\section*{Equilibrium oxide composition on a SiGe starting surface}

\noindent\textbf{Line under comment.} A silicon--germanium alloy and the mixed dioxide on its surface exchange cations by
\begin{equation}
\mathrm{Ge}+\mathrm{SiO_2}\rightleftharpoons\mathrm{GeO_2}+\mathrm{Si},
\label{eq:exchange}
\end{equation}
and at equilibrium
\begin{equation}
\frac{a_{\mathrm{GeO_2}}}{a_{\mathrm{SiO_2}}}
=K\,\frac{a_{\mathrm{Ge}}}{a_{\mathrm{Si}}},
\qquad K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:result}
\end{equation}

\paragraph{Comment 1, on the symbols.} Each activity $a_i$ is defined by $\mu_i=\mu_i^\circ+RT\ln a_i$, where $\mu_i$ is the molar chemical potential and $\mu_i^\circ$ its value in the pure phase at the same temperature and pressure. The pure alloy components have the crystal structure of the alloy, and the pure oxides have the structure of the mixed oxide. The standard exchange energy is
\begin{equation}
\Delta G^\circ=\mu^\circ_{\mathrm{GeO_2}}+\mu^\circ_{\mathrm{Si}}
-\mu^\circ_{\mathrm{Ge}}-\mu^\circ_{\mathrm{SiO_2}} .
\label{eq:dG}
\end{equation}
The mole fraction of Ge among the alloy atoms is $x$, and the mole fraction of $\mathrm{GeO_2}$ in the oxide is $y$.

\paragraph{Comment 2, on the superscript.} The reaction energy at the actual compositions, $\mu_{\mathrm{GeO_2}}+\mu_{\mathrm{Si}}-\mu_{\mathrm{Ge}}-\mu_{\mathrm{SiO_2}}$, is zero at equilibrium. The exponent in (\ref{eq:result}) contains the standard value (\ref{eq:dG}), which belongs to the four pure phases and need not vanish.

\section*{First derivation: two oxidations at one oxygen potential}

\paragraph{Comment 3, on where the equalities come from.} Let alloy and oxide be in contact with an oxygen reservoir of chemical potential $\mu_{\mathrm{O_2}}$, at fixed temperature and pressure. Oxidising $d\xi$ moles of silicon changes the Gibbs energy of alloy, oxide and reservoir together by
\begin{equation}
dG=\left(\mu_{\mathrm{SiO_2}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{O_2}}\right)d\xi .
\end{equation}
While Si and $\mathrm{SiO_2}$ are both present, $d\xi$ can have either sign. A minimum of $G$ therefore requires the bracket to vanish. The same argument for germanium gives the second of the two conditions
\begin{equation}
\mu_{\mathrm{SiO_2}}=\mu_{\mathrm{Si}}+\mu_{\mathrm{O_2}},\qquad
\mu_{\mathrm{GeO_2}}=\mu_{\mathrm{Ge}}+\mu_{\mathrm{O_2}} .
\label{eq:two}
\end{equation}

\paragraph{Comment 4, on the case of no germanium in the oxide.} The second condition needs some $\mathrm{GeO_2}$ to be present. Suppose $a_{\mathrm{GeO_2}}\to0$ as $y\to0$. Then $\mu_{\mathrm{GeO_2}}\to-\infty$, and the first trace of $\mathrm{GeO_2}$ lowers $G$ whatever the finite value of $\Delta G^\circ$. The minimum thus lies at $y>0$, and (\ref{eq:two}) applies.

\paragraph{Comment 5, on the disappearance of oxygen.} Subtracting the first condition from the second removes $\mu_{\mathrm{O_2}}$:
\begin{equation}
\mu_{\mathrm{GeO_2}}-\mu_{\mathrm{SiO_2}}=\mu_{\mathrm{Ge}}-\mu_{\mathrm{Si}} .
\end{equation}
Inserting the definition of activity and collecting the standard terms gives
\begin{equation}
RT\ln\frac{a_{\mathrm{GeO_2}}}{a_{\mathrm{SiO_2}}}
-RT\ln\frac{a_{\mathrm{Ge}}}{a_{\mathrm{Si}}}
=-\Delta G^\circ .
\end{equation}
Division by $RT$ and exponentiation yield (\ref{eq:result}).

\paragraph{Comment 6, on what oxygen still decides.} The first condition in (\ref{eq:two}) also fixes the oxygen potential of coexistence,
\begin{equation}
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{SiO_2}}-\mu^\circ_{\mathrm{Si}}
+RT\ln\frac{a_{\mathrm{SiO_2}}}{a_{\mathrm{Si}}} .
\end{equation}
If the reservoir is held above this value, oxidation of silicon lowers $G$ and the oxide grows. Equation (\ref{eq:result}) gives the composition of the oxide; it does not give its thickness.

\section*{Second derivation: counting the distributions of germanium}

\paragraph{Comment 7, on the ensemble.} Now close the system to oxygen. The oxide has $M$ cation sites and the alloy has $N$ atomic sites. Together they hold $G_0$ germanium atoms, with $M\le G_0<N$; silicon fills the other sites. Let $n$ germanium atoms be in the oxide. Exchange (\ref{eq:exchange}) raises $n$ by one and leaves $M$, $N$ and the amount of oxygen unchanged.

For separate pure phases, each unit of $n$ costs the Gibbs energy $\Delta G^\circ/N_{\mathrm A}$ and contributes a Boltzmann factor $K$. Mixing multiplies the weight by a partition function for each phase, $Q_{\mathrm{ox}}(n)$ and $Q_{\mathrm{al}}(G_0-n)$, normalised to 1 for the pure phases. The probability of $n$ is therefore proportional to
\begin{equation}
w(n)=Q_{\mathrm{ox}}(n)\,Q_{\mathrm{al}}(G_0-n)\,K^n .
\label{eq:w}
\end{equation}

\paragraph{Comment 8, on activities as ratios of partition functions.} For a phase with $m$ germanium atoms define $A(m)=Q(m-1)/Q(m)$. The Gibbs energy of mixing is $G_{\mathrm{mix}}(m)=-k_{\mathrm B}T\ln Q(m)$, so
\begin{equation}
k_{\mathrm B}T\ln A(m)=G_{\mathrm{mix}}(m)-G_{\mathrm{mix}}(m-1).
\end{equation}
In a large alloy this difference becomes the derivative with respect to $m$ at fixed $N$. Write
$G_{\mathrm{mix}}=k_{\mathrm B}T[m\ln a_{\mathrm{Ge}}+(N-m)\ln a_{\mathrm{Si}}]$. By the Gibbs--Duhem relation at constant temperature and pressure, the terms with derivatives of the activities cancel. What remains is
\begin{equation}
A_{\mathrm{al}}\to\frac{a_{\mathrm{Ge}}}{a_{\mathrm{Si}}},\qquad
A_{\mathrm{ox}}\to\frac{a_{\mathrm{GeO_2}}}{a_{\mathrm{SiO_2}}},
\label{eq:A}
\end{equation}
where the second limit follows in the same way for a large oxide.

\paragraph{Comment 9, on the most probable distribution.} From (\ref{eq:w}), neighbouring weights have the ratio
\begin{equation}
\frac{w(n)}{w(n-1)}=K\,\frac{A_{\mathrm{al}}(G_0-n+1)}{A_{\mathrm{ox}}(n)} .
\end{equation}
Let each $A(m)$ increase with $m$, which is the condition that neither phase demixes. The ratio then falls as $n$ grows, and $w$ has a single peak where the ratio passes through 1. For large phases with the peak inside the range of $n$, the steps of the ratio shrink to zero, so at the peak $A_{\mathrm{ox}}=K A_{\mathrm{al}}$. With (\ref{eq:A}) this is (\ref{eq:result}).

\paragraph{Comment 10, on an oxide that holds less than one germanium atom.} For small $K$ the peak can sit at $n=0$, and the previous comment then says nothing about the mean. For ideal mixing the mean can be bounded directly. Here $Q_{\mathrm{ox}}(n)=\binom{M}{n}$ and $Q_{\mathrm{al}}(m)=\binom{N}{m}$, and the factorials give
\begin{equation}
(n+1)(N-G_0+n+1)\,w(n+1)=K(M-n)(G_0-n)\,w(n).
\end{equation}
Summing over $n$ and dividing by the sum of the weights gives, for any size of the two phases,
\begin{equation}
\langle n(N-G_0+n)\rangle=K\langle(M-n)(G_0-n)\rangle .
\label{eq:identity}
\end{equation}
Since $0\le n\le M$, replacing the alloy factors by their extreme values yields
\begin{equation}
K\,\frac{G_0-M}{N-G_0+M}\;\le\;
\frac{\langle n\rangle}{M-\langle n\rangle}\;\le\;
K\,\frac{G_0}{N-G_0}.
\label{eq:squeeze}
\end{equation}
Let $N\to\infty$ at fixed $M$ and fixed $x=G_0/N$. Both bounds tend to $Kx/(1-x)$. With $y=\langle n\rangle/M$, the ideal form of (\ref{eq:result}) thus holds for the mean composition of an oxide patch of any size.

\section*{The alloy at the annealing temperature}

\paragraph{Comment 11, on the numbers.} Take a model fin of $\mathrm{Si}_{0.7}\mathrm{Ge}_{0.3}$ at 800\,$^\circ$C, or 1073.15 K, with ideal mixing in both phases. The standard exchange energy is an assumed parameter, $\Delta G^\circ=350$ kJ/mol. Solving (\ref{eq:result}) for the oxide composition gives
\begin{equation}
y=\frac{Kx}{1-x+Kx}.
\label{eq:y}
\end{equation}
The model values are
\begin{equation}
K=10^{-17.04},\qquad y=10^{-17.40} .
\end{equation}
For a patch of $10^{6}$ oxide cations, the upper bound in (\ref{eq:squeeze}) gives a mean of at most $10^{-11.40}$ germanium atoms. The mean is a probability-weighted count: in this model the patch is most likely to contain no germanium.

\paragraph{Comment 12, on ``extremely germanium-rich''.} Ask for an oxide with $y=y_0$. Equation (\ref{eq:result}) with ideal mixing then sets the silicon fraction left in the alloy:
\begin{equation}
1-x=\frac{K(1-y_0)}{y_0+K(1-y_0)} .
\label{eq:threshold}
\end{equation}
For $y_0=0.01$ the model gives $1-x=10^{-15.04}$. The composition that matters is that of the alloy touching the oxide. If oxidation removes silicon there faster than diffusion restores it, $x$ in (\ref{eq:result}) is the enriched local value, not the mean value of the fin.

The lower the standard exchange energy, the more silicon the alloy can retain at a given $\mathrm{GeO_2}$ fraction of the oxide. The figure shows this for ideal mixing at 800\,$^\circ$C, with $y$ plotted against $1-x$ for the model value $\Delta G^\circ=350$ kJ/mol and two lower values. Each curve crosses the horizontal line $y_0=0.01$ at the silicon fraction given by (\ref{eq:threshold}), and to the right of that crossing the oxide holds less $\mathrm{GeO_2}$ than $y_0$.

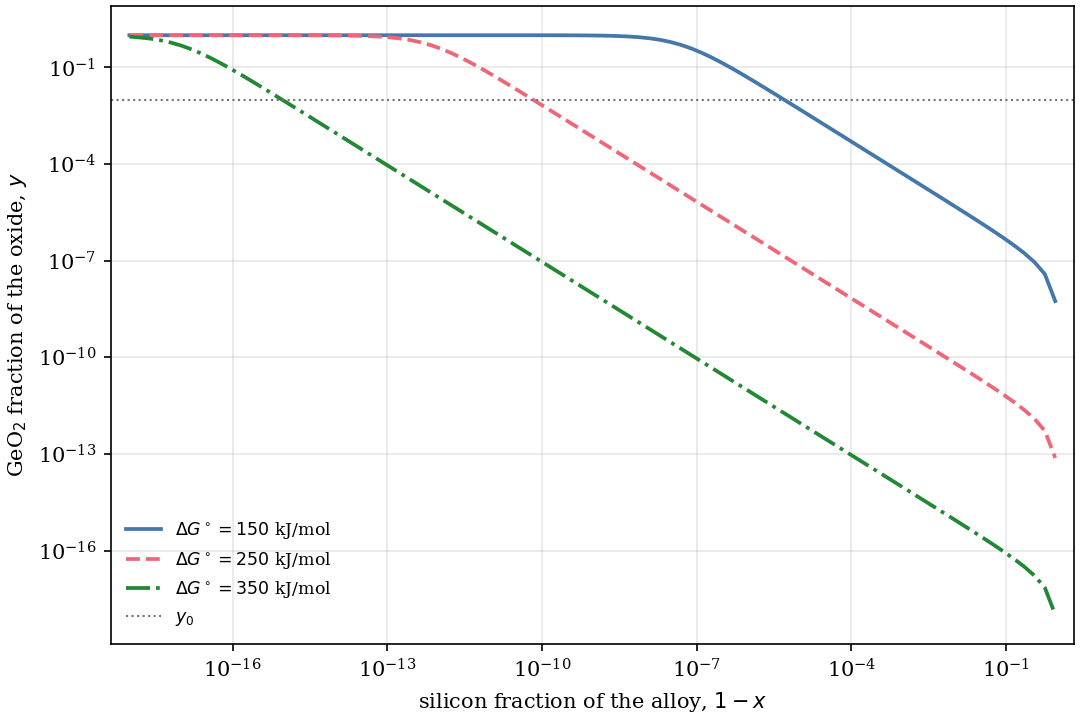

\paragraph{Comment 13, on non-ideal mixing.} Write each activity as a mole fraction times a coefficient $\gamma_i$. The ideal ratio $y/(1-y)$ is then multiplied by
\begin{equation}
\Gamma=\frac{\gamma_{\mathrm{Ge}}\,\gamma_{\mathrm{SiO_2}}}
{\gamma_{\mathrm{Si}}\,\gamma_{\mathrm{GeO_2}}} .
\end{equation}
To reach $y_0$ at the given $x$, the coefficients must satisfy
\begin{equation}
RT\ln\Gamma=\Delta G^\circ+RT\ln\frac{y_0(1-x)}{(1-y_0)x} .
\label{eq:excess}
\end{equation}
For $y_0=0.01$ the right side is 317 kJ/mol in the model. A combined excess energy below this value leaves the oxide with less than the mole fraction $y_0$ of $\mathrm{GeO_2}$.

\section*{What each route assumes}

\paragraph{Comment 14, on the first route.} It assumes:
\begin{itemize}
\item uniform temperature and pressure, with no elastic or interfacial energy that changes on exchange;
\item an alloy and a mixed dioxide that are each uniform where they meet;
\item a common oxygen potential, and oxidation steps that can run in both directions;
\item an activity of $\mathrm{GeO_2}$ that vanishes with its mole fraction.
\end{itemize}
It needs no atomic model and no ideal mixing. Gaseous products such as SiO do not enter the two equilibria; if they form, they change the amounts of the phases, while (\ref{eq:result}) still links the compositions of phases that have reached equilibrium.

\paragraph{Comment 15, on the second route.} It assumes:
\begin{itemize}
\item the same uniform temperature and pressure, and the same absence of elastic and interfacial terms;
\item fixed numbers of oxide and alloy sites, each occupied by Si or Ge;
\item Boltzmann weights, so that all distributions of germanium are accessible;
\item for the form with activities, large phases that do not demix and a peak inside the range of $n$;
\item for the mean in a small oxide, ideal mixing and an alloy much larger than the oxide.
\end{itemize}
It needs no oxygen reservoir, because each exchange conserves oxygen.

\paragraph{Comment 16, on what the routes share.} Both use the standard energy (\ref{eq:dG}) as an input, and neither determines its value. The first obtains (\ref{eq:result}) from the balance of two oxidation reactions, the second from the relative weights of cation distributions. Both describe the state reached when exchange is complete; neither gives the time needed to reach it.